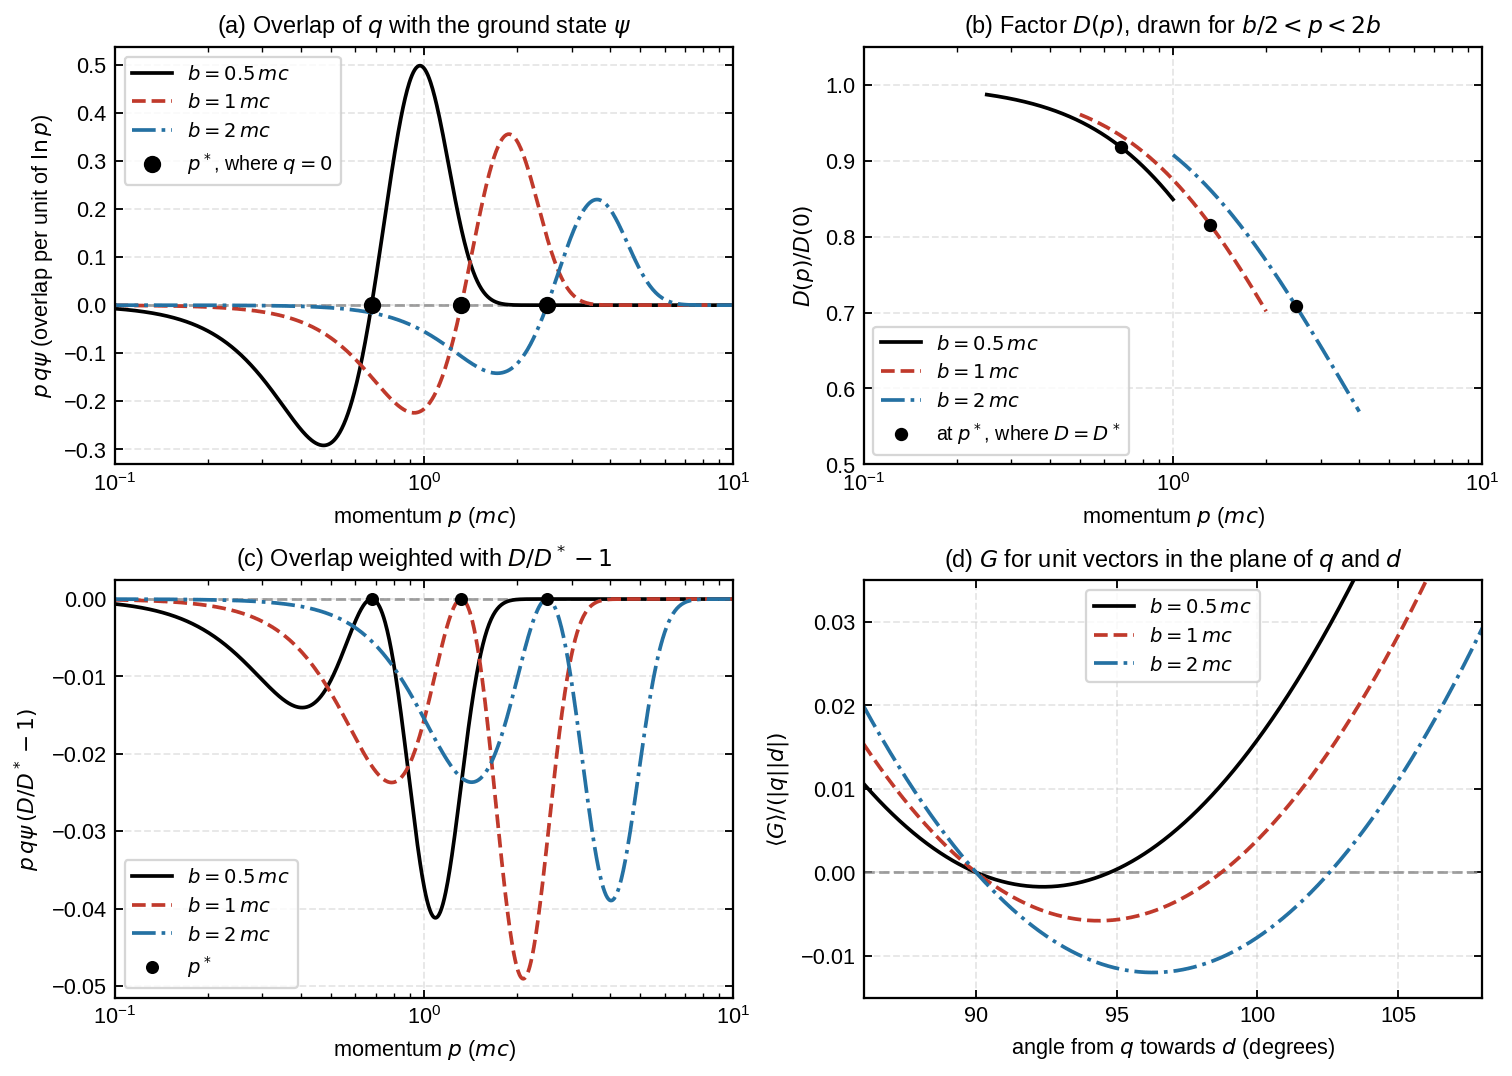

The four panels follow one electron in a relativistic model. Its potential is built for the purpose and is not that of an atom. A first-order Hamiltonian has the ground state $\psi$, with momentum width $b$. A second-order correction $G$ is then added. Black solid, red dashed and blue dash-dotted curves stand for $b=0.5$, 1 and 2 $mc$.

**Panel (a), top left,** shows the overlap of $\psi$ with a vector $q$ against momentum $p$ on a logarithmic axis. Each curve dips below zero, crosses it at a black dot, rises into a taller, narrower hump and returns to zero. The pattern moves right and flattens as $b$ grows.

**Panel (b), top right,** shows a factor $D(p)$, relative to its value at $p=0$. All three curves fall. Over the range drawn, from $b/2$ to $2b$, black drops from 0.99 to 0.85, blue from 0.91 to 0.57.

**Panel (c), bottom left,** repeats the overlap, weighted with $D/D^*-1$, where $D^*$ is the value of $D$ at the dot. Each curve now has two valleys, the right one deeper, and touches zero between them at the dot. None rises above zero.

**Panel (d), bottom right,** shows the scaled mean value of $G$ for unit vectors at different angles from $q$. All curves fall through zero at 90°, pass a shallow minimum and climb back through zero: black first, then red near 99°, then blue.

**What it means.** The correction is built from two vectors, $q$ and $d=qD$. For any real state $v$,

$$\langle G\rangle=(q\cdot v)(d\cdot v).$$

In (a), the areas below and above zero cancel, so $q\cdot\psi=0$ and $\langle G\rangle$ vanishes in $\psi$. In (c), the factor $D/D^*-1$ changes sign exactly where $q$ does. Nothing is left to cancel, so $d\cdot\psi$ is not zero.

This is why negative values of $G$ exist. Between the two zeros in (d), a vector has already turned past the perpendicular to $q$, but not yet past the perpendicular to $d$. The two projections have opposite signs. The width of this window is therefore the angle $\delta$ between $q$ and $d$, and the minimum is $-\sin^2(\delta/2)$. For red, $\delta\approx9^\circ$ gives $-0.006$, the depth of its valley; the blue crossing lets you test the rule again.

If $D$ were constant, $d$ would be parallel to $q$ and the window would close. $D$ falls because it contains energy denominators that grow with momentum. Among these three states, the broader ones sample a larger fall and have the wider windows.

The ground state makes use of the window. Mixing a little $q$ into $\psi$, with the right sign, lowers $\langle G\rangle$ in proportion to the admixture. The cost in first-order energy grows only as its square, because $\psi$ minimizes that energy. A small enough admixture always pays, so the corrected ground state lies lower, even though $\langle G\rangle$ was zero in the original one.